# Exponential dechannelling by independent defects

Si ions enter a damaged GaAs crystal along a channel. Some are lost from the channels at the surface, and defects remove others on the way in. How does the dechannelled fraction grow with depth?

**Conventions.** Depth $x$ is measured from the surface along the channel, and $z$ is the depth of interest. The defect density $n_D(x)$ is a number per volume. The dechannelled fraction $\chi(z)$ is the share of all incident ions that have left the channels by depth $z$, whether they still move or have stopped. At entry $\chi(0)=\chi_0$. The channelled fraction is $c(x)=1-\chi(x)$.

**Cross-section.** Place one defect at random, uniformly over an area $A$ across the beam. The probability that it removes a given channelled ion is $\sigma/A$. This defines $\sigma$, which is taken to be the same for each defect, each channelled ion and each depth.

**Claim.** If defects act independently, are the sole cause of loss below the surface, and no ion returns to a channel, then

$$\chi(z)=1-(1-\chi_0)\,\exp\!\left[-\sigma\int_0^z n_D(x)\,dx\right].$$

## Route 1: a balance over a thin slab

Take a slab from $x$ to $x+\Delta$ with area $A$. It holds $n_D(x)A\Delta$ defects on average, to first order in $\Delta$.

> **Predict:** what is the probability that a channelled ion is removed in this slab? Does $A$ survive in the answer?

Each defect acts with probability $\sigma/A$, so the expected number of removing defects per ion is

$$n_D A\Delta\cdot\frac{\sigma}{A}=\sigma n_D\Delta .$$

The area cancels. Because the defects are independent, the probability that two or more of them would remove the same ion is of order $\Delta^2$. The removal probability is therefore $\sigma n_D\Delta+o(\Delta)$.

This applies to the ions that are still channelled, a fraction $c(x)$. With no returns there is no gain term:

$$c(x+\Delta)-c(x)=-\sigma n_D(x)\,c(x)\,\Delta+o(\Delta).$$

Divide by $\Delta$ and let $\Delta\to0$:

$$\frac{dc}{dx}=-\sigma n_D(x)\,c(x).$$

> **Predict:** which factor turns this equation into the statement that some product is constant?

Define the areal number of defects passed,

$$M(x)=\int_0^x n_D(x')\,dx',\qquad \frac{dM}{dx}=n_D(x).$$

Multiply $c$ by $e^{\sigma M}$ and differentiate:

$$\frac{d}{dx}\left[c\,e^{\sigma M}\right]=e^{\sigma M}\left[\frac{dc}{dx}+\sigma n_D c\right]=0 .$$

The product keeps its surface value. There $M(0)=0$ and $c(0)=1-\chi_0$, so

$$c(z)=(1-\chi_0)\,e^{-\sigma M(z)} .$$

Since $\chi=1-c$, this is the claim.

## Route 2: counting defects that would block the path

Now set the differential equation aside and follow one ion that was channelled at entry. Call a defect *blocking* if it would remove this ion when the ion reaches it in the channel. The ion is still channelled at $z$ if and only if none of the defects between $0$ and $z$ is blocking.

Let $M=M(z)>0$; for $M=0$ there are no defects and $\chi(z)=\chi_0$ at once. Put $N$ defects into a target of area

$$A=\frac{N}{M},\qquad N>\sigma M,$$

so that the areal number is $M$ for each choice of $N$. Draw the depth of each defect from the probability density $n_D(x)/M$ and its lateral position uniformly over $A$, all independently.

> **Predict:** does a deep defect have a different chance of being blocking than a shallow one?

It does not, because $\sigma$ is the same at each depth. Each defect is blocking with probability

$$\frac{\sigma}{A}=\frac{\sigma M}{N},$$

and is harmless with probability $1-\sigma M/N$. Independence lets us multiply:

$$P_N(\text{no blocking defect})=\left(1-\frac{\sigma M}{N}\right)^{N}.$$

Next, widen the target at fixed areal number, $N\to\infty$. The logarithm gives

$$N\ln\!\left(1-\frac{\sigma M}{N}\right)=-\sigma M-\frac{(\sigma M)^2}{2N}-\dots\;\longrightarrow\;-\sigma M .$$

Hence the probability of meeting no blocking defect is $e^{-\sigma M}$.

> **Predict:** where does $\chi_0$ enter?

An incident ion must first survive entry, with probability $1-\chi_0$, and then meet no blocking defect. The product is $c(z)=(1-\chi_0)e^{-\sigma M(z)}$, and $\chi=1-c$ again gives the claim.

## What each route assumes

Both routes assume that $\sigma$ is fixed, that defects are independent, that no ion returns, that defects cause all the loss below the surface, and that the channelled ions do not stop before $z$. Their remaining premises differ.

| | Route 1 | Route 2 |
|---|---|---|
| Object followed | the channelled fraction, slab by slab | one ion and all defects down to $z$ |
| Defect profile | $n_D(x)$ continuous | $n_D(x)$ integrable |
| Where independence enters | survivors meet each new slab with removal probability $\sigma n_D\Delta$, whatever they have passed | lateral positions are drawn independently, and passing a harmless defect leaves later chances unchanged |
| Limit taken | slab thickness to zero | target area to infinity at fixed areal number |
| Mathematical step | a first-order differential equation | a product of equal probabilities |

## Try it on a model layer

Consider Si ions of 300 keV and a model of damaged GaAs with the profile

$$n_D(x)=n_p\exp\!\left[-\frac{(x-x_p)^2}{2w^2}\right].$$

The model parameters are all assumed:

- peak density $n_p$ = 2 × 10²¹ cm⁻³
- peak depth $x_p$ = 150 nm
- width $w$ = 60 nm
- cross-section $\sigma$ = 2 × 10⁻¹⁷ cm²
- entry loss $\chi_0$ = 0.05

Integrating the profile gives

$$M(z)=n_p w\sqrt{\frac{\pi}{2}}\left[\operatorname{erf}\frac{z-x_p}{\sqrt2\,w}+\operatorname{erf}\frac{x_p}{\sqrt2\,w}\right].$$

At $z$ = 300 nm the areal number is 2.97 × 10¹⁶ cm⁻², the exponent $\sigma M$ is 0.594, and the dechannelled fraction is $\chi$ = 0.476.

> **Predict:** does $\chi$ rise most steeply at the defect peak, before it, or beyond it?

The slope is $d\chi/dx=\sigma n_D c$. Differentiate once more and use the balance equation for $dc/dx$:

$$\frac{d^2\chi}{dx^2}=\sigma c\left[\frac{dn_D}{dx}-\sigma n_D^2\right].$$

At the steepest point $dn_D/dx=\sigma n_D^2>0$, so the density is still rising there: the point lies *before* the peak. The supply of channelled ions is already shrinking as the defect density nears its maximum.

For the Gaussian, write $x=x_p-\delta w$. The condition becomes

$$\delta=\sigma n_p w\,e^{-\delta^2/2}.$$

For $\delta>0$ the left side rises and the right side falls, so there is one root. Here $\delta$ = 0.234, which puts the steepest rise 14.0 nm shallower than the defect peak.

## Relax one premise

Suppose the ion slows down, with an assumed constant energy loss per depth $S$ = 0.3 keV/nm, and suppose the cross-section varies as the inverse of the energy:

$$\sigma(x)=\sigma\,\frac{E_0}{E_0-Sx}.$$

Here $E_0$ is the entry energy, and the $\sigma$ on the right is the value at entry. This energy dependence is a further assumption of the model.

> **Predict:** what replaces $\sigma M$ in the exponent, and does $\chi$ go up or down?

In Route 1 the slab balance holds with the local cross-section, so the same integrating-factor step gives

$$\chi(z)=1-(1-\chi_0)\exp\!\left[-\int_0^z\sigma(x)\,n_D(x)\,dx\right].$$

Since $\sigma(x)\ge\sigma$ at each depth, the exponent grows in magnitude and $\chi$ goes up. At 300 nm, where the ion energy has fallen to 210 keV, the model gives $\chi$ = 0.529 instead of 0.476.

The change decides a yes-or-no question. With fixed $\sigma$, the whole defect layer brings $\chi$ to 0.478, so fewer than half of the incident ions are dechannelled. With the energy-dependent cross-section, more than half are dechannelled by 300 nm.

Only the curve for the energy-dependent cross-section crosses one half; the one for fixed $\sigma$ levels off just below it. Both curves show $\chi(z)$ for the model layer, with $n_p$, $x_p$, $w$, $\chi_0$ and the entry value of $\sigma$ as listed above. The entry energy is 300 keV, and the energy-dependent case uses $S$ = 0.3 keV/nm.

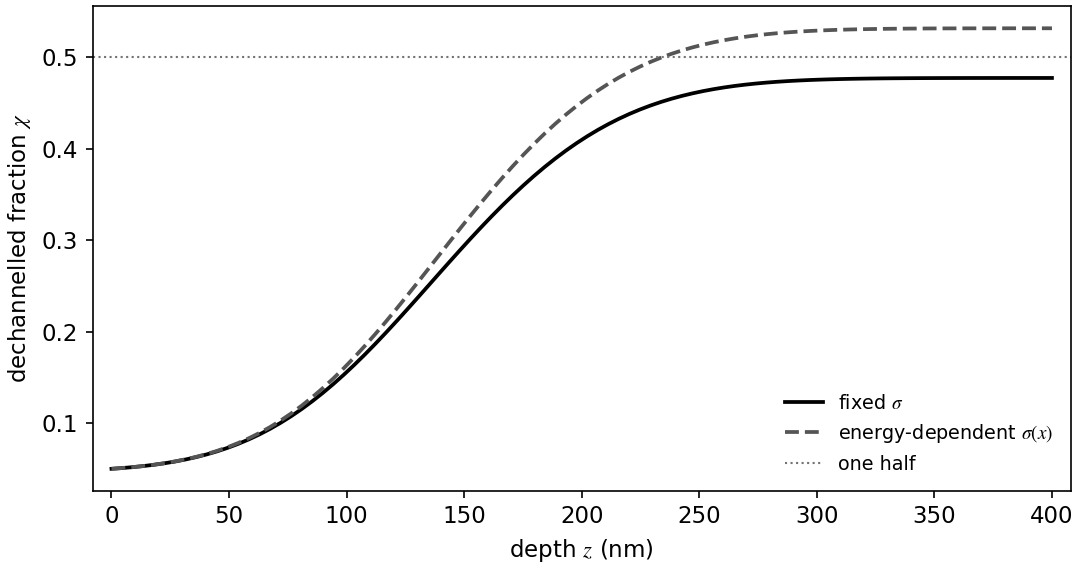

